# Third-harmonic class F: the voltage optimum

**Result.** With a third harmonic as the sole added voltage component, the largest fundamental amplitude is $2/\sqrt3$ times the dc voltage above the knee, reached at $V_3/V_1=1/6$. With a class B current and zero knee voltage, the collector efficiency is $\pi/(2\sqrt3)$, or 90.7 %.

## 1. Premises and conventions

- Phase $\theta=\omega t$. All amplitudes are peak values. Collector current $i$ is positive into the transistor; $v$ is the collector–emitter voltage.
- The transistor is a current source set by its drive as long as $v\ge V_k$, with $V_k$ the knee voltage. The waveform must satisfy $v\ge V_k$ at every $\theta$.
- The dc feed is lossless, so the mean of $v$ is the supply voltage $V_0$. Define the available dc voltage $E=V_0-V_k>0$.
- The load shorts every harmonic except the first and third, and is resistive at the fundamental.
- Class B current: $i=I_p\cos\theta$ for $|\theta|\le\pi/2$, and zero over the rest of the period.
- Collector efficiency $\eta$ is fundamental output power divided by dc supply power. Drive power is not counted.

The voltage, with a third harmonic of any amplitude and phase, is

$$v=V_0-V_1\cos\theta+V_3\cos3\theta+U_3\sin3\theta,\qquad V_1>0 .$$

The minus sign before $V_1$ follows from the resistive load: the voltage is low when the current is high. For $V_3>0$ the third harmonic lifts the voltage at $\theta=0$, where the fundamental alone has its minimum. This is the flattening sign. Written from a zero crossing, the same pair is $\sin\theta+(V_3/V_1)\sin3\theta$, hence the name "in phase".

## 2. Upper bound on the fundamental

Pick two phases at which the third harmonic drops out of the sum. At $\theta=\pm\pi/6$,

$$\cos3\theta=0,\qquad \sin3\theta=\pm1,\qquad \cos\theta=\tfrac{\sqrt3}{2}.$$

Therefore

$$v(\tfrac{\pi}{6})+v(-\tfrac{\pi}{6})=2V_0-\sqrt3\,V_1 .$$

Both terms on the left are at least $V_k$. Hence $2V_0-\sqrt3V_1\ge2V_k$, and

$$\boxed{V_1\le\frac{2}{\sqrt3}\,E}$$

for every choice of $V_3$ and $U_3$.

## 3. The waveform that reaches the bound

Suppose equality holds.

1. The two nonnegative numbers $v(\pm\pi/6)-V_k$ sum to zero, so each is zero.
2. Their difference is $2U_3$, so $U_3=0$.
3. The point $\theta=\pi/6$ is then a minimum of the smooth function $v$, so its slope vanishes there:

$$v'(\tfrac{\pi}{6})=V_1\sin\tfrac{\pi}{6}-3V_3\sin\tfrac{\pi}{2}=\tfrac12V_1-3V_3=0
\quad\Rightarrow\quad V_3=\tfrac16V_1 .$$

These conditions are necessary. It remains to show that the resulting waveform stays above the knee everywhere. Put $x=\cos\theta$ and use $\cos3\theta=4x^3-3x$:

$$\frac{v-V_k}{E}=1-\frac{2}{\sqrt3}\left(\frac32x-\frac23x^3\right)
=1-\sqrt3\,x+\frac{4}{3\sqrt3}x^3 .$$

With $u=2x/\sqrt3$ this becomes

$$\frac{v-V_k}{E}=1-\frac32u+\frac12u^3=\frac12(u-1)^2(u+2).$$

Since $|x|\le1$, we have $u\ge-2/\sqrt3>-2$. The right side is nonnegative, so the bound is attained, and by steps 1–3 by this waveform alone.

**Peak voltage.** Odd harmonics change sign under $\theta\to\theta+\pi$, so $v(\theta+\pi)-V_0=-[v(\theta)-V_0]$. The minimum $V_0-E$ therefore implies the maximum $V_0+E$. A pure sinusoid of amplitude $E$ has the same two limits. The larger fundamental thus fits within the same voltage swing.

## 4. Other third-harmonic ratios

Set $U_3=0$ and $r=V_3/V_1$ with $0\le r\le1$. The condition $v\ge V_k$ reads $V_1\max f\le E$, where

$$f(x)=x-r(4x^3-3x)=(1+3r)x-4rx^3,\qquad f'(x)=1+3r-12rx^2 .$$

On $0\le x\le1$, $f$ starts at zero and ends at $1-r\ge0$. It is odd, and nonnegative for positive $x$, so its maximum lies on this half.

**Case $0\le r\le1/9$.** Here $f'\ge0$ up to $x=1$, so $\max f=f(1)=1-r$ and

$$\frac{V_1}{E}=\frac{1}{1-r}.$$

This rises with $r$ up to $9/8$ at $r=1/9$.

**Case $1/9\le r\le1$.** The maximum lies at $x_*^2=(1+3r)/(12r)\le1$. Substitution gives

$$f(x_*)=\frac23(1+3r)x_*=\frac{(1+3r)^{3/2}}{3\sqrt{3r}},
\qquad \frac{V_1}{E}=a(r)=\frac{3\sqrt{3r}}{(1+3r)^{3/2}} .$$

The logarithmic derivative is

$$\frac{a'}{a}=\frac{1}{2r}-\frac{9}{2(1+3r)}=\frac{1-6r}{2r(1+3r)} .$$

It is positive below $r=1/6$ and negative above, so the maximum is $a(1/6)=2/\sqrt3$, in agreement with Section 2. At this point $a''/a=-12$, and the expansion to second order is

$$a(r)\simeq\frac{2}{\sqrt3}\left[1-6\left(r-\tfrac16\right)^2\right].$$

**Maximally flat wave.** Flatness at the voltage minimum requires $v''(0)=V_1-9V_3=0$, hence $r=1/9$. With $V_1=9E/8$,

$$\frac{v-V_k}{E}=\frac12(1-x)^2(2+x)\ge0 .$$

This wave touches the knee once per period, at $\theta=0$. The optimum wave touches it twice, at $\theta=\pm\pi/6$, with a small hump between. Maximal flatness and maximal fundamental are therefore different conditions.

**Wrong sign.** For $r<0$, $f(1)=1+|r|>1$, so $V_1<E$: the third harmonic then lowers the permitted fundamental.

Compared with the sinusoidal limit $V_1=E$, the largest fundamental permitted with a third harmonic is higher at small positive $r$, but lower for $r<0$ and again when $r$ is too large. The figure shows this limit as $V_1/E$ against $r$, with $U_3=0$. The curve is still rising at the maximally flat ratio $r=1/9$ and peaks at $r=1/6$, where $V_1/E$ = 1.15.

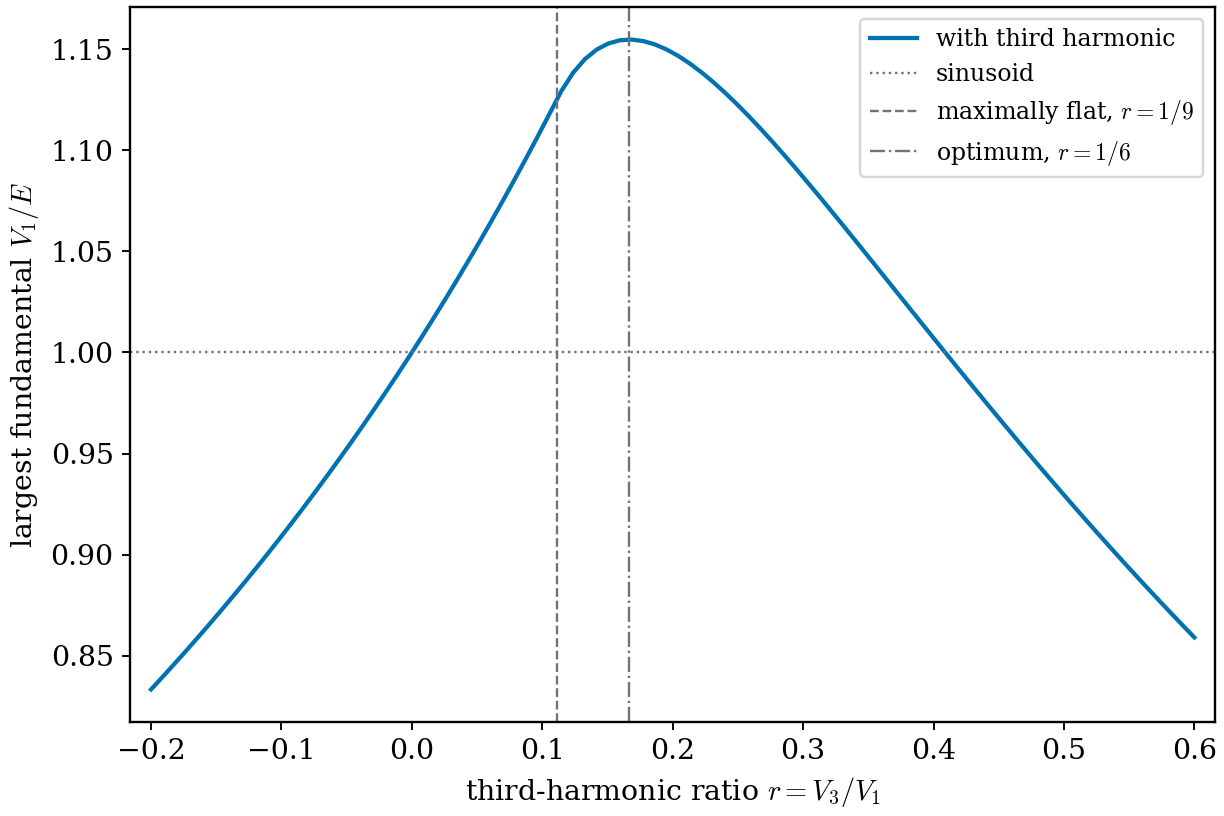

## 5. Efficiency with the class B current

The Fourier components of the half-wave current are

$$I_0=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}I_p\cos\theta\,d\theta=\frac{I_p}{\pi},\qquad
I_1=\frac1\pi\int_{-\pi/2}^{\pi/2}I_p\cos^2\theta\,d\theta=\frac{I_p}{2}.$$

The supply power is $V_0I_0$ and the fundamental output power is $V_1I_1/2$. Thus

$$\eta=\frac{V_1I_1}{2V_0I_0}=\frac{\pi}{4}\frac{V_1}{V_0}.$$

For this current, maximum efficiency means maximum $V_1$. Inserting the bound,

$$\boxed{\eta_{\max}=\frac{\pi}{2\sqrt3}\left(1-\frac{V_k}{V_0}\right)}$$

For $V_k=0$ the cases compare as follows.

| $V_3/V_1$ | $V_1/V_0$ | $\eta$ in % |
|---|---|---|
| 0 (sinusoid) | 1 | 78.5 |
| 1/9 (maximally flat) | 1.12 | 88.4 |
| 1/6 (optimum) | 1.15 | 90.7 |
| 1/3 | 1.06 | 83.3 |

## 6. Where the third-harmonic voltage comes from

The class B current has no third harmonic:

$$I_3=\frac{I_p}{\pi}\int_{-\pi/2}^{\pi/2}\cos\theta\cos3\theta\,d\theta=0 .$$

A finite load resistance at $3\omega$ would then give $V_3=0$. An open circuit leaves $V_3$ undetermined, as the product of infinite resistance and zero current. Slightly longer conduction settles the sign of $V_3$; the choice of load resistance at $3\omega$ then sets its size.

Let the current flow for $|\theta|\le\phi$, with

$$i=I_p\frac{\cos\theta-\cos\phi}{1-\cos\phi},\qquad \phi=\frac\pi2+\delta,\quad 0<\delta<\frac\pi2 .$$

Its third-harmonic coefficient follows from

$$\int_0^\phi(\cos\theta-\cos\phi)\cos3\theta\,d\theta
=\sin\phi\cos^3\phi-\frac{\cos\phi\sin3\phi}{3}
=\frac{\sin^3\phi\cos\phi}{3},$$

where $\sin3\phi=\sin\phi\,(4\cos^2\phi-1)$ was used. Hence

$$I_3=\frac{2I_p}{3\pi}\frac{\sin^3\phi\cos\phi}{1-\cos\phi}
=-\frac{2I_p}{3\pi}\frac{\cos^3\delta\,\sin\delta}{1+\sin\delta}<0 .$$

The load voltage at $3\omega$ is $-R_3I_3\cos3\theta$, so $V_3=-R_3I_3>0$. A positive resistance gives the flattening sign. For each $\delta$, choose

$$R_1=\frac{V_1}{I_1},\qquad R_3=\frac{V_3}{|I_3|},$$

with $I_1$ taken at that $\delta$. This produces the optimum voltage. As $\delta\to0$, $R_3\to\infty$, the third-harmonic power $V_3|I_3|/2\to0$, and $I_0$ and $I_1$ tend to their class B values. The efficiency of Section 5 is the limit of this sequence.

## 7. Collector capacitance

Let a voltage-independent capacitance $C$ lie across the current source. The current waveform and the load conditions of the preceding sections refer to the current source alone, with $C$ as part of its load, so the external network must cancel the capacitive susceptance at both frequencies. With time factor $e^{j\omega t}$, and in the limit $\delta\to0$ of Section 6, where $1/R_3\to0$, the admittances of this network are

$$Y(\omega)=\frac1{R_1}-j\omega C,\qquad Y(3\omega)=-3j\omega C .$$

The equivalent shunt inductances follow from $1/(n\omega L_n)=n\omega C$:

$$L_n=\frac{1}{(n\omega)^2C},\qquad n=1,3,\qquad L_3=\frac{L_1}{9}.$$

One fixed inductor cannot supply both values; the network must present a different inductance at each frequency.

## 8. Numerical illustration: SiGe HBT amplifier at 24 GHz

Take a model SiGe HBT stage with a supply of 1.8 V. Its assumed parameters are a knee voltage of 0.3 V, a peak current of 60 mA and a collector capacitance of 60 fF. The current is class B, and the load is the limiting one of Section 6.

- **Voltage:** $E$ = 1.50 V, so $V_1$ = 1.73 V and $V_3$ = 0.289 V. The collector swings between 0.3 V and 3.30 V.
- **Current:** $I_0$ = 19.1 mA and $I_1$ = 30 mA.
- **Fundamental load:** $R_1=V_1/I_1$ = 57.7 Ω.
- **Power:** supply 34.4 mW, output 26.0 mW, dissipation 8.40 mW.
- **Efficiency:** $\eta$ = 75.6 %.
- **Network:** equivalent shunt inductance 0.733 nH at 24 GHz and 0.0814 nH at the third harmonic, 72 GHz.

With the same current and supply but a sinusoidal voltage of amplitude $E$, the output is 22.5 mW and the efficiency 65.4 %. The third harmonic raises the output power by the factor $2/\sqrt3$, or 0.625 dB, at unchanged supply power and peak collector voltage.